# Does a neutral supercell need a charge correction if its ions are still polarised?

**Question.** I am computing a hole polaron in β-Ga₂O₃ in a periodic model supercell, a cube of edge 12 Å. First I relax the ions with the hole present, so the cell has charge $+1$. Then I hold the ions fixed and let an electron fill the hole, which gives the energy of the vertical transition. The cell is now neutral, and a correction proportional to $q^2/\varepsilon$ gives zero. Is zero right? And which dielectric constant belongs in the correction, the static one or the high-frequency one?

---

**Answer.** Zero is not right within linear dielectric theory. The frozen ions carry a polarisation that repeats from cell to cell, and its energy depends on the cell size. For charge $q$ in the geometry relaxed for charge $q'$, the correction is

$$E_{\rm corr}(q;q')=\frac{\alpha k}{2L}\left[\frac{q'^2}{\varepsilon_s}+\frac{2q'(q-q')}{\varepsilon_s}+\frac{(q-q')^2}{\varepsilon_\infty}\right].$$

The six problems below derive it and apply it to your polaron.

**Conventions and premises**

- Charges $q,q'$ are in units of $e$, and $k=e^2/(4\pi\epsilon_{\rm vac})$.
- $\varepsilon_s$ is the static relative permittivity (electrons and ions respond). $\varepsilon_\infty$ is the high-frequency one (electrons respond, ions are fixed).
- $E_{\rm corr}$ is added to the supercell energy to give the energy of the isolated defect.
- The cell is a cube of edge $L$ and volume $\Omega=L^3$. A uniform background neutralises it, and the electrostatic potential has zero average over the cell.
- The defect charge is concentrated at one point, the same for $q$ and $q'$. The medium responds linearly, with scalar permittivities that do not depend on the wavevector.

## Problem 1: the lattice constant of the correction

*Unit point charges sit on a simple cubic lattice of spacing $L$ in a uniform neutralising background. Near one charge the potential is $v_L(\mathbf r)=1/r-\alpha/L+\dots$, in units where a lone unit charge gives $1/r$. Find $\alpha$.*

**Solution.** Poisson's equation with zero average potential gives, with $\mathbf x=\mathbf r/L$,

$$L\,v_L=\sum_{\mathbf m\neq0}\frac{e^{2\pi i\,\mathbf m\cdot\mathbf x}}{\pi m^2},\qquad \frac1{\pi m^2}=\int_0^\infty \frac{dt}{t^2}\,e^{-\pi m^2/t}.$$

Poisson summation turns the sum over $\mathbf m$ into a sum over lattice points $\mathbf n$:

$$L\,v_L=\int_0^\infty\frac{dt}{\sqrt t}\left[\sum_{\mathbf n}e^{-\pi t|\mathbf x-\mathbf n|^2}-t^{-3/2}\right].$$

The term $\mathbf n=0$ integrates to $1/|\mathbf x|$, which is the charge's own potential. Remove it and let $\mathbf x\to0$. With $\theta(t)=\sum_{n=-\infty}^{\infty}e^{-\pi n^2t}$,

$$\alpha=\int_0^\infty\frac{dt}{\sqrt t}\left[1+t^{-3/2}-\theta(t)^3\right].$$

Split the integral at $t=1$. In the lower part use $\theta(t)=t^{-1/2}\theta(1/t)$ and substitute $t\to1/t$. The elementary pieces give $2+1$, and the rest combines to

$$\alpha=3-\int_1^\infty\left[\theta(t)^3-1\right]\left(1+\frac1{\sqrt t}\right)dt .$$

Numerically, $\alpha=$ 2.83730.

**What this means for energies.** Give the unit charge a narrow spherical shape $f$, and define the self-interactions

$$S_L=\iint f(\mathbf r)f(\mathbf r')\,v_L(\mathbf r-\mathbf r')\,d^3r\,d^3r',\qquad S_\infty=\iint \frac{f(\mathbf r)f(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

Each diverges as $f$ shrinks to a point, but their difference has the finite limit

$$S_\infty-S_L\to\frac{\alpha}{L}.$$

The background adds nothing to the periodic energy, because it multiplies the average of $v_L$, which is zero.

## Problem 2: fast electrons and slow ions

*Describe the ions by a polarisation field $\mathbf P$ that costs an energy density $P^2/(2\epsilon_{\rm vac}\chi)$. The electrons follow at once and supply $\varepsilon_\infty$. Find the ionic polarisation charge induced by a defect charge, and express $\varepsilon_s$ through $\varepsilon_\infty$ and $\chi$.*

**Solution.** With the electrons adjusted to the field $\boldsymbol{\mathcal E}$, the energy per cell is

$$U=\int_\Omega\left[\frac{\epsilon_{\rm vac}\varepsilon_\infty\mathcal E^2}{2}+\frac{P^2}{2\epsilon_{\rm vac}\chi}\right]d^3r,\qquad \epsilon_{\rm vac}\varepsilon_\infty\nabla\cdot\boldsymbol{\mathcal E}=\rho+\rho_{\rm ion},$$

where $\rho$ is the defect charge with its background and $\rho_{\rm ion}=-\nabla\cdot\mathbf P$. Transverse and uniform parts of $\mathbf P$ cost energy without changing $\rho_{\rm ion}$, so they vanish at the minimum. The remaining Fourier components are longitudinal, and

$$U=\Omega\sum_{\mathbf G\neq0}\frac{1}{2\epsilon_{\rm vac}G^2}\left[\frac{|\rho_{\mathbf G}+\rho_{{\rm ion},\mathbf G}|^2}{\varepsilon_\infty}+\frac{|\rho_{{\rm ion},\mathbf G}|^2}{\chi}\right].$$

Set the derivative with respect to $\rho_{{\rm ion},\mathbf G}$ to zero:

$$\rho_{{\rm ion},\mathbf G}=-\frac{\chi}{\varepsilon_\infty+\chi}\,\rho_{\mathbf G}.$$

Inserted into the bracket, this gives $|\rho_{\mathbf G}|^2/(\varepsilon_\infty+\chi)$. That is the energy in a medium of permittivity $\varepsilon_\infty+\chi$, so

$$\varepsilon_s=\varepsilon_\infty+\chi .$$

The ratio of ionic to defect charge is the same for every $\mathbf G$. The ionic charge therefore has the shape $f$ of the defect charge, apart from its uniform part. For a defect charge $q'$ its strength is

$$q_{\rm pol}=-q'\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right).$$

This is the ionic source before the electrons screen it. The electronic screening enters through the factor $1/\varepsilon_\infty$ in the energy.

## Problem 3: freeze the ions, then change the charge

*The ions are relaxed for charge $q'$ and then held fixed while the defect charge becomes $q$. Find the correction $E_{\rm corr}(q;q')$.*

**Solution.** The defect charge now has strength $q$, while the ionic charge keeps the strength $q_{\rm pol}$ set by $q'$. Both have the shape $f$, so the sum over $\mathbf G$ in Problem 2 becomes

$$U_L(q;q')=\frac{k}{2}\,S_L\,B,\qquad B=\frac{(q+q_{\rm pol})^2}{\varepsilon_\infty}+\frac{q_{\rm pol}^2}{\varepsilon_s-\varepsilon_\infty}.$$

To expand $B$, write $q+q_{\rm pol}=(q-q')+q'\varepsilon_\infty/\varepsilon_s$. The first term is then

$$\frac{(q-q')^2}{\varepsilon_\infty}+\frac{2q'(q-q')}{\varepsilon_s}+\frac{q'^2\varepsilon_\infty}{\varepsilon_s^2},$$

and the second is $q'^2(\varepsilon_s-\varepsilon_\infty)/\varepsilon_s^2$. The two terms in $q'^2$ add up to $q'^2/\varepsilon_s$, so

$$B=\frac{q'^2}{\varepsilon_s}+\frac{2q'(q-q')}{\varepsilon_s}+\frac{(q-q')^2}{\varepsilon_\infty}.$$

The isolated defect obeys the same equations with $S_\infty$ in place of $S_L$. Its ions are relaxed for $q'$ in their own, non-periodic field. $B$ contains no length, so it is common to both systems, and

$$E_{\rm corr}(q;q')=\frac k2\,(S_\infty-S_L)\,B=\frac{\alpha k}{2L}\,B .$$

This is the formula stated at the top. Three cases show which permittivity goes where:

- **Relaxed ions, $q=q'$:** $B=q^2/\varepsilon_s$.
- **Ions of the unpolarised lattice, $q'=0$:** $B=q^2/\varepsilon_\infty$.
- **Neutral cell with polarised ions, $q=0$:** $B=q'^2\,(1/\varepsilon_\infty-1/\varepsilon_s)$.

The third case is yours. It is positive for $q'\neq0$ and $\varepsilon_s>\varepsilon_\infty$.

## Problem 4: the frozen-charge form

*Let $M(Q,\varepsilon)=\alpha kQ^2/(2L\varepsilon)$ be the correction for a charge $Q$ in a medium of permittivity $\varepsilon$. Write $E_{\rm corr}(q;q')$ in terms of $M$.*

**Solution.** The first term of $B$ in Problem 3 is the correction for a total charge $q+q_{\rm pol}$ screened by electrons. The second does not depend on $q$, so it can be fixed at $q=q'$, where the whole correction must equal $M(q',\varepsilon_s)$. Hence

$$E_{\rm corr}(q;q')=M(q+q_{\rm pol},\varepsilon_\infty)+\Big[M(q',\varepsilon_s)-M(q'+q_{\rm pol},\varepsilon_\infty)\Big].$$

So the frozen ions act on the new electronic state like a fixed charge $q_{\rm pol}$. The square bracket is the finite-size part of the energy stored in the ionic polarisation. It cancels between two charge states in the same frozen geometry, but it is needed when energies from different geometries are compared.

## Problem 5: transition and relaxation energies

*Find the corrections to (a) the vertical energy $E(q;q')-E(q';q')$ and (b) the relaxation energy $E_{\rm rel}=E(q;q')-E(q;q)$, which is released when the ions adapt to the new charge.*

**Solution.** (a) The term $q'^2/\varepsilon_s$ cancels:

$$\Delta_{\rm vert}=\frac{\alpha k}{2L}\left[\frac{2q'(q-q')}{\varepsilon_s}+\frac{(q-q')^2}{\varepsilon_\infty}\right].$$

(b) The final state is relaxed, so its correction contains $q^2/\varepsilon_s$. Since $q^2=q'^2+2q'(q-q')+(q-q')^2$, subtraction leaves

$$\Delta_{\rm rel}=\frac{\alpha k}{2L}\,(q-q')^2\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

This depends on the change of charge alone. It is the same for $q'\to q$ and for $q\to q'$. For $\varepsilon_s>\varepsilon_\infty$ and $q\neq q'$ it is positive, so the supercell underestimates the relaxation energy in this model.

## Problem 6: the hole polaron in β-Ga₂O₃

*Use $L=$ 12 Å, $\varepsilon_s=$ 10.2 (along $a^*$, compiled value, Gopalan 2020) and $\varepsilon_\infty=$ 3.57 (isotropic value, compiled, M. Schubert 2016). The model takes both as scalars and the hole as a point charge. Find the corrections for the polaron and for its vertical recombination with an electron at the conduction-band edge.*

**Solution.** The common prefactor is $\alpha k/(2L)=$ 1.70 eV. The four combinations of charge and geometry give:

| State | $q$ | $q'$ | $B$ | $E_{\rm corr}$ (eV) |
|---|---|---|---|---|
| Relaxed polaron | 1 | 1 | $1/\varepsilon_s$ | 0.167 |
| Hole filled, ions still polarised | 0 | 1 | $1/\varepsilon_\infty-1/\varepsilon_s$ | 0.310 |
| Localised hole, ions not yet polarised | 1 | 0 | $1/\varepsilon_\infty$ | 0.477 |
| Perfect crystal | 0 | 0 | 0 | 0 |

**The neutral cell.** Your neutral cell needs a correction of 0.310 eV, which is larger than that of the charged, relaxed polaron. The ions carry $q_{\rm pol}=$ −0.650. In the form of Problem 4, this frozen charge contributes 0.201 eV through $M(q_{\rm pol},\varepsilon_\infty)$, and the energy stored in the ionic polarisation contributes the other 0.108 eV.

**The recombination energy.** Let the electron start at the band edge $\varepsilon_c$, taken from the perfect crystal and left uncorrected. The energy released in the vertical transition is

$$\hbar\omega=E(1;1)+\varepsilon_c-E(0;1).$$

Its correction is $-\Delta_{\rm vert}$ with $q'=1$ and $q=0$:

$$\delta(\hbar\omega)=\frac{\alpha k}{2L}\left(\frac{2}{\varepsilon_s}-\frac1{\varepsilon_\infty}\right).$$

This equals -0.143 eV. It is negative because $\varepsilon_s>2\varepsilon_\infty$ for the values used. If you correct the charged state with $\varepsilon_s$ and leave the neutral state uncorrected, you add 0.167 eV instead. That shift has the wrong sign, and the resulting transition energy is too high by 0.310 eV.

The correction to the neutral cell with polarised ions exceeds that to the relaxed polaron once $\varepsilon_s$ is larger than $2\varepsilon_\infty=$ 7.14. Both are plotted against $\varepsilon_s$, with $L=$ 12 Å and $\varepsilon_\infty=$ 3.57 held fixed. The polaron's correction minus that of the neutral cell is $\delta(\hbar\omega)$, which therefore changes sign where the curves cross.

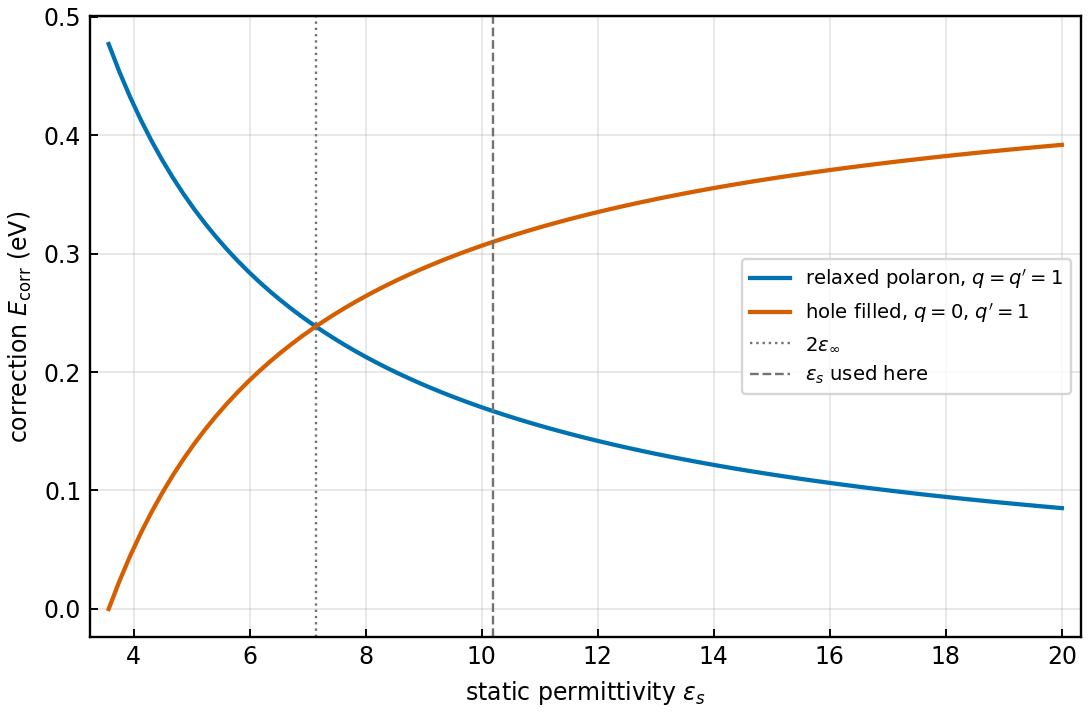

**The relaxation energy.** After recombination the ions return to the perfect lattice. The energy they release is corrected by $E_{\rm corr}(0;1)-E_{\rm corr}(0;0)$, which is 0.310 eV. For the reverse process, a localised hole that polarises the ions around it, the table gives $E_{\rm corr}(1;0)-E_{\rm corr}(1;1)$. This is the same value, as Problem 5 requires.

**Enlarging the cell instead.** The correction to the neutral state falls as $1/L$. To bring it down to a target $\eta$, the edge must be

$$L_\eta=\frac{\alpha k}{2\eta}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

For $\eta=$ 0.05 eV this is 74.4 Å.

So, for your two questions: the neutral cell does need a correction, and both permittivities enter it. The charge for which the ions were relaxed is screened by $\varepsilon_s$. The square of the later change of charge is screened by $\varepsilon_\infty$, and the cross term between the two by $\varepsilon_s$.